\section*{Base stress of a hard-mask line beside a dry gap}

\subsection*{Problem}

A long amorphous carbon hard-mask line of height $H=200$~nm and width $W=30$~nm stands between gaps of widths $d_1=40$~nm and $d_2=50$~nm. The model rinse liquid has an assumed surface tension $\gamma=0.07$~N/m and an assumed contact angle $\theta=60^\circ$, measured through the liquid. Find the peak bending stress at the base (a) with both gaps full, (b) with gap~1 full and gap~2 dry, and (c) in both states if a surface treatment raises $\theta$ to $90^\circ$.

\subsection*{Solution}

\paragraph{Premises.} The line is a homogeneous, linear elastic cantilever with vertical walls, clamped at its base; its bending stress varies linearly across the width. Loads are evaluated on the undeformed geometry. Each meniscus meets the walls at their top edges at the angle $\theta$, with $0\le\theta\le\pi/2$. Gravity, flow and the surface stress of the solid are omitted. Forces and moments are per unit length of line.

\paragraph{Moment from one full gap.} In a gap of width $d$ the meniscus is a circular arc of radius $d/(2\cos\theta)$. By the Young--Laplace law, the liquid pressure lies below the gas pressure by
\begin{equation}
P=\frac{2\gamma\cos\theta}{d}.
\end{equation}
This suction draws the wall toward the gap at every height $z$. The meniscus also pulls on the top edge along its own tangent: $\gamma\sin\theta$ toward the gap, with lever arm $H$ about the base centre, and $\gamma\cos\theta$ downward, with lever arm $W/2$. All three loads tilt the line toward the gap:
\begin{equation}
\begin{split}
M(d)&=\int_0^H Pz\,dz+\gamma H\sin\theta+\frac{\gamma W}{2}\cos\theta\\
&=\frac{\gamma H^2\cos\theta}{d}+\gamma H\sin\theta+\frac{\gamma W}{2}\cos\theta.
\end{split}
\label{eq:moment}
\end{equation}

\paragraph{Stress from moment.} At distance $x$ from the midplane the bending stress is $2\sigma x/W$, with peak value $\sigma$. It balances the net moment:
\begin{equation}
|M_{\mathrm{net}}|=\int_{-W/2}^{W/2}\frac{2\sigma x}{W}\,x\,dx=\frac{\sigma W^2}{6}.
\label{eq:stress}
\end{equation}

\paragraph{(a) Both gaps full.} Here $M_{\mathrm{net}}=M(d_1)-M(d_2)$. The edge terms of Eq.~\eqref{eq:moment} cancel, and Eq.~\eqref{eq:stress} gives
\begin{equation}
\sigma_{\mathrm{wet}}=6\gamma\cos\theta\left(\frac{H}{W}\right)^2\left|\frac{1}{d_1}-\frac{1}{d_2}\right|.
\label{eq:wet}
\end{equation}
The suctions are $P_1=1.75$~MPa and $P_2=1.40$~MPa, so
\begin{equation}
\sigma_{\mathrm{wet}}=3\left(\frac{H}{W}\right)^2|P_1-P_2|
=3\left(\frac{200~\mathrm{nm}}{30~\mathrm{nm}}\right)^2(0.350~\mathrm{MPa})
=46.7~\mathrm{MPa}.
\end{equation}

\paragraph{(b) Gap 2 dry.} Letting $d_2\to\infty$ in Eq.~\eqref{eq:wet} removes the suction of gap~2 but retains its edge pull. A dry gap exerts neither, so $M_{\mathrm{net}}=M(d_1)$ and
\begin{equation}
\sigma_{\mathrm{dry}}=\frac{6\gamma\cos\theta}{d_1}\left(\frac{H}{W}\right)^2+\frac{6\gamma H\sin\theta}{W^2}+\frac{3\gamma\cos\theta}{W}.
\label{eq:dry}
\end{equation}
Term by term,
\begin{equation}
\sigma_{\mathrm{dry}}=233.33~\mathrm{MPa}+80.83~\mathrm{MPa}+3.50~\mathrm{MPa}\approx 318~\mathrm{MPa}.
\end{equation}
The line bends toward the wet gap, with its dry face in tension. In this model, emptying gap~2 multiplies the stress by 6.8, and the two edge terms supply 27\% of the total.

\paragraph{(c) Flat menisci.} At $\theta=90^\circ$ the suctions vanish and Eq.~\eqref{eq:wet} gives zero. Equation~\eqref{eq:dry} keeps its middle term:
\begin{equation}
\sigma_{\mathrm{dry}}=\frac{6\gamma H}{W^2}
=\frac{6\,(0.07~\mathrm{N/m})(200~\mathrm{nm})}{(30~\mathrm{nm})^2}
=93.3~\mathrm{MPa}.
\end{equation}
The treatment thus removes the bending stress between two full gaps, but beside a dry gap it leaves 29\% of the stress found in (b).

The plot below shows $\sigma_{\mathrm{wet}}$, $\sigma_{\mathrm{dry}}$ and the suction term of $\sigma_{\mathrm{dry}}$ against the contact angle for $H=200$~nm, $W=30$~nm, $d_1=40$~nm, $d_2=50$~nm and $\gamma=0.07$~N/m. Both $\sigma_{\mathrm{wet}}$ and the suction term fall to zero as $\cos\theta$. The distance between the two upper curves is the contribution of the edge pull, which is small at $\theta=0$ but supplies the whole 93.3~MPa that remains at $\theta=90^\circ$.

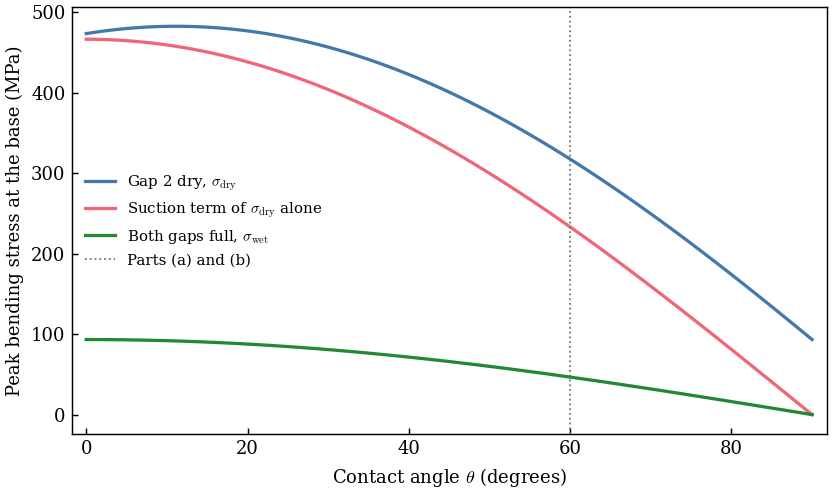

